# London orbitals beyond one centre: the first correction in H₃⁺

London orbitals remove the gauge origin from the integrals for any arrangement of nuclei, whereas their correctness to first order in the field assumes a single centre. In the three-centre model below the orbital lacks a phase of first order in the field, and restoring it adds a paramagnetic term to the magnetisability.

## Conventions and integrals

We use atomic units, electron charge $-1$, fixed nuclei and a uniform static field $\mathbf B$. The spin Zeeman term vanishes for the singlet treated below and is omitted. With gauge origin $\mathbf O$ and a real local potential $V$,

$$h=\tfrac12(\mathbf p+\mathbf A)^2+V,\qquad \mathbf A=\tfrac12\mathbf B\times(\mathbf r-\mathbf O),\qquad \mathbf p=-i\nabla .$$

Let $\chi_\mu$ and $\chi_\nu$ be field-independent functions centred at $\mathbf R_M$ and $\mathbf R_N$. Write $\mathbf r_N=\mathbf r-\mathbf R_N$, $\mathbf R_{MN}=\mathbf R_M-\mathbf R_N$, $\mathbf L_N=\mathbf r_N\times\mathbf p$ and $h_0=\tfrac12\mathbf p^2+V$. The London orbital is

$$\omega_\mu=\exp\!\left[-\tfrac i2\big(\mathbf B\times(\mathbf R_M-\mathbf O)\big)\cdot\mathbf r\right]\chi_\mu .$$

Moving $\mathbf p$ through the phase of $\omega_\nu$ replaces $\mathbf A$ by $\tfrac12\mathbf B\times\mathbf r_N$. In the product of the two phases $\mathbf O$ cancels, so

$$\begin{aligned}S_{\mu\nu}&=\langle\chi_\mu|e^{\frac i2\mathbf B\cdot(\mathbf R_{MN}\times\mathbf r)}|\chi_\nu\rangle,\\ h_{\mu\nu}&=\langle\chi_\mu|e^{\frac i2\mathbf B\cdot(\mathbf R_{MN}\times\mathbf r)}\left(h_0+\tfrac12\mathbf B\cdot\mathbf L_N+\tfrac18|\mathbf B\times\mathbf r_N|^2\right)|\chi_\nu\rangle .\end{aligned}\tag{1}$$

The repulsion integrals contain the same products $\omega_\mu^*\omega_\nu$ and are also free of $\mathbf O$. Differentiating at $\mathbf B=0$ gives

$$\frac{\partial S_{\mu\nu}}{\partial\mathbf B}=\tfrac i2\langle\chi_\mu|\mathbf R_{MN}\times\mathbf r|\chi_\nu\rangle,\qquad \frac{\partial h_{\mu\nu}}{\partial\mathbf B}=\tfrac12\langle\chi_\mu|\mathbf L_N+i(\mathbf R_{MN}\times\mathbf r)h_0|\chi_\nu\rangle .\tag{2}$$

## Where the assumption enters

Equations (1) and (2) use no symmetry of $V$. Now take $\mathbf B=B\hat{\mathbf z}$ and make the **one-centre assumption**: $V$ is spherical about $\mathbf R_N$, and $\chi_\nu$ is an eigenfunction of $h_0$ with energy $\varepsilon$ and of $L_{N,z}$ with eigenvalue $m$. Then

$$h\,\omega_\nu=\left[\varepsilon+\tfrac12mB+\tfrac18B^2(x_N^2+y_N^2)\right]\omega_\nu ,$$

so $\omega_\nu$ solves the eigenvalue equation through first order in $B$.

A molecular orbital summed over several centres does not meet this premise. We test it with the probability current $\mathbf J$, which obeys

$$\mathbf J=\operatorname{Re}\left[\psi^*(\mathbf p+\mathbf A)\psi\right],\qquad \nabla\cdot\mathbf J=-2\operatorname{Im}(\psi^*h\psi).$$

An orbital that is an eigenfunction through first order therefore has $\nabla\cdot\mathbf J=0$ through first order, whatever $V$ is. This includes the doubly occupied Hartree–Fock orbital of two electrons, on which the repulsion acts as a real local potential.

## The current in the triangle

Measure $\mathbf r$ from the centroid, with cylindrical coordinates $(\varrho,\theta,z)$. The protons $M=0,1,2$ lie in the plane $z=0$ at $\varrho=R$ and $\theta=2\pi M/3$, so the side is $d=\sqrt3R$ and the field is normal to the triangle. Each proton carries one Gaussian, $\chi_M=(2\zeta/\pi)^{3/4}e^{-\zeta r_M^2}$.

For $\mathbf O=0$ the threefold rotation permutes the London orbitals, and moving $\mathbf O$ multiplies them by a common phase factor. We put both electrons in the symmetric combination $\psi=C\sum_M\omega_M$. At zero field its density is called $n=|\psi|^2$, and

$$C^2=\frac1{3(1+2s)},\qquad s=e^{-\zeta d^2/2},$$

where $s$ is the overlap of two different Gaussians.

Define $\varphi_{MN}=\tfrac12\hat{\mathbf z}\cdot(\mathbf R_{MN}\times\mathbf r)$. Since $\mathbf p\chi_N=2i\zeta\mathbf r_N\chi_N$,

$$\omega_M^*(\mathbf p+\mathbf A)\omega_N=e^{iB\varphi_{MN}}\chi_M\chi_N\left(2i\zeta\mathbf r_N+\tfrac12B\,\hat{\mathbf z}\times\mathbf r_N\right).$$

Take the real part and average the terms $MN$ and $NM$. With the midpoint $\mathbf P_{MN}=\tfrac12(\mathbf R_M+\mathbf R_N)$, the result is $\mathbf J=B\mathbf j+O(B^3)$, where

$$\mathbf j=C^2\sum_{M,N}\chi_M\chi_N\left[\tfrac12\hat{\mathbf z}\times(\mathbf r-\mathbf P_{MN})-\zeta\varphi_{MN}\mathbf R_{MN}\right].\tag{3}$$

Each product $\chi_M\chi_N$ is a spherical Gaussian about $\mathbf P_{MN}$, with variance $1/(4\zeta)$ along each axis and weight 1 for $M=N$, $s$ otherwise. The first term in the bracket circulates about that centre and has no divergence. The second flows along the bond and gives

$$\nabla\cdot\mathbf j=4\zeta^2C^2\sum_{M\ne N}\chi_M\chi_N\,\varphi_{MN}\,\mathbf R_{MN}\cdot(\mathbf r-\mathbf P_{MN}).\tag{4}$$

The one-centre terms thus conserve the current, and any violation comes from the overlaps.

## The first correction

Keep the zero-field orbital fixed. Reversing $B$ conjugates $h$, so the first-order change of the orbital is imaginary. Because the zero-field orbital has no nodes, such a change can be written as a phase:

$$\psi\to e^{iBc\,g(\mathbf r)}\psi ,$$

with a real function $g$ and a real coefficient $c$.

This factor leaves the norm, the nuclear attraction and the electron repulsion unchanged. In the kinetic energy it adds $Bc\nabla g$ to $\mathbf p+\mathbf A$. For two electrons the energy changes by

$$\Delta E=B^2(2cb+c^2K)+O(B^4),\qquad b=\int\mathbf j\cdot\nabla g\,d^3r,\qquad K=\int n\,|\nabla g|^2\,d^3r .$$

The minimum lies at $c=-b/K$. The magnetisability $\xi=-\partial^2E/\partial B^2$, taken at $B=0$, therefore changes by

$$\Delta\xi=\frac{2b^2}{K}\ge0 .\tag{5}$$

The correction is paramagnetic, and it is independent of $\mathbf O$ because $\mathbf j$ and $n$ are. Integration by parts gives $b=-\int g\,\nabla\cdot\mathbf j\,d^3r$, so it vanishes when the current is conserved.

The divergence (4) is invariant under the threefold rotation and odd under $y\to-y$, so its angular series contains $\sin3\theta$, $\sin6\theta$ and so on. The polynomial of lowest degree that couples to it is

$$g=\varrho^3\sin3\theta=3x^2y-y^3 .$$

**The coupling $b$.** The six ordered pairs contribute equally. For the pair 1, 2 the midpoint is $(-R/2,0,0)$, the bond term in the bracket of (3) is $\tfrac12\zeta d^2x\,\hat{\mathbf y}$, and $\partial_yg=3(x^2-y^2)$. With $t=\zeta R^2$, the average over the normalised Gaussian at that midpoint is $\langle x(x^2-y^2)\rangle=-R(t+2)/(8\zeta)$. Hence

$$b=9C^2s\,\zeta d^2\,\langle x(x^2-y^2)\rangle=-\frac{9sR^3(t+2)}{8(1+2s)} .$$

This is nonzero for every $R>0$, which proves that $\psi$ is not correct to first order.

**The stiffness $K$.** Here $|\nabla g|^2=9\varrho^4$. A Gaussian centred at distance $q$ from the axis has $\langle\varrho^4\rangle=q^4+2q^2/\zeta+1/(2\zeta^2)$. Summing three terms with $q=R$ and six with $q=R/2$ gives

$$K=\frac{9D}{\zeta^2(1+2s)},\qquad D=t^2+2t+\tfrac12+s\left(\tfrac18t^2+t+1\right).$$

Equation (5) becomes

$$\boxed{\Delta\xi=\frac{9s^2t^3(t+2)^2}{32\,\zeta\,(1+2s)\,D}}\tag{6}$$

As the centres merge at fixed $\zeta$, it vanishes as $\zeta^2R^6/4$, which recovers the one-centre result.

## Size in H₃⁺

For a scale we use the magnetisability of the same determinant without London phases and with $\mathbf O$ at the centroid. Its orbital is real, so the term linear in $B$ averages to zero. With $\langle\varrho^2\rangle=q^2+1/(2\zeta)$ for each Gaussian,

$$\xi_0=-\tfrac12\int n\varrho^2\,d^3r=-\frac1{4\zeta}\left[1+\frac{t(2+s)}{1+2s}\right].$$

We take an assumed side $d$ = 1.6 $a_0$ and an assumed exponent $\zeta$ = 0.5 $a_0^{-2}$. The numbers belong to this model of one determinant and one Gaussian per proton.

| Quantity | Value (atomic units) |
|---|---|
| $t$ | 0.427 |
| $s$ | 0.527 |
| $b$ | −0.552 |
| $K$ | 40.3 |
| $c$ | 0.0137 |
| $\Delta\xi$ | 0.0151 |
| $\xi_0$ | −0.762 |

The correction is **2.0 % of $|\xi_0|$**. With the atomic unit $e^2a_0^2/m_e$, it equals 1.19 × 10⁻³⁰ J/T² per ion.

More trial phases cannot raise the minimum energy, so (6) is a lower bound on the correction from all phase functions. Adding $g_2=\varrho^5\sin3\theta$ to $g_1=g$ turns $b$ into a vector with entries $\int\mathbf j\cdot\nabla g_k\,d^3r$ and $K$ into a matrix with entries $\int n\nabla g_k\cdot\nabla g_l\,d^3r$. The same minimisation gives $\Delta\xi=2b^{\mathsf T}K^{-1}b$ = 0.0172, or 2.3 % of $|\xi_0|$.

The relative correction $\Delta\xi/|\xi_0|$ passes through a maximum as the side $d$ grows at fixed $\zeta$ = 0.5 $a_0^{-2}$, both for the cubic phase alone and for the two phases together. It vanishes when the centres merge and again when they separate and the overlap $s$ dies away. The assumed side, $d$ = 1.6 $a_0$, is marked and lies on the rising flank.

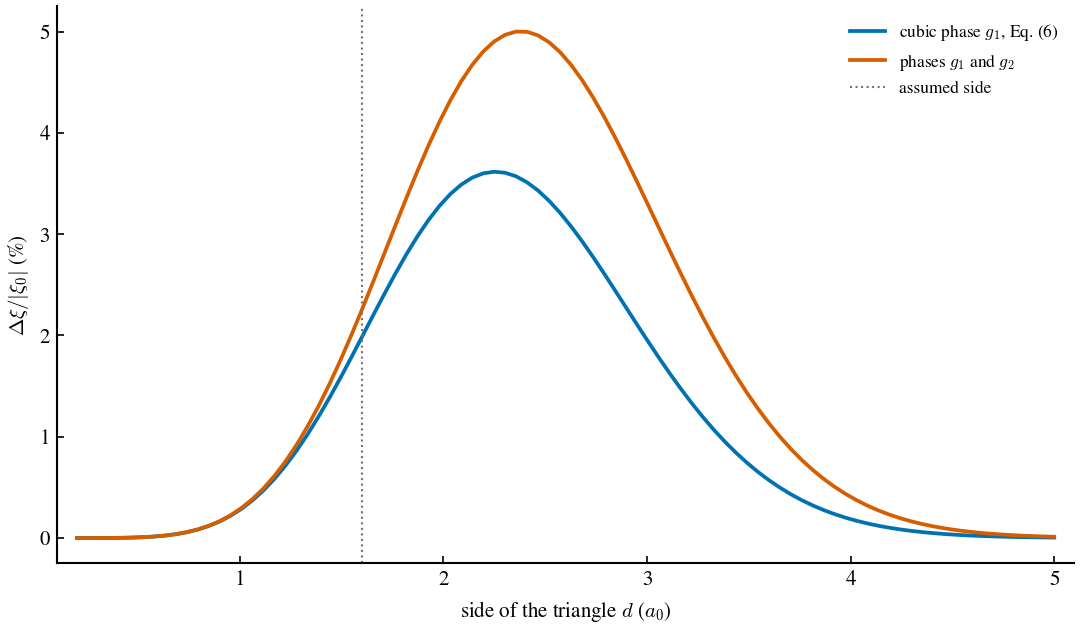

The sign of $b$ shows the direction of the error. Without London phases and with $\mathbf O=0$, the current is $\mathbf j=\tfrac12n\,\hat{\mathbf z}\times\mathbf r$, so $\mathbf j\cdot\nabla g=\tfrac32n\varrho^3\cos3\theta$. The harmonic polynomial $\varrho^3\cos3\theta$ averages over each Gaussian to its value at the centre, and the coupling to the cubic phase becomes

$$b_0=\frac{3R^3(1-s/4)}{2(1+2s)} .$$

Its value, 0.500, is opposite in sign to $b$. Since $\mathbf j$ depends linearly on the phases, scaling their exponents by $\lambda$ gives the coupling $(1-\lambda)b_0+\lambda b$, which vanishes at $\lambda$ = 0.475. In this model the full London phases, $\lambda=1$, therefore overshoot the value that conserves the cubic component of the current, while all the integrals remain independent of the gauge origin.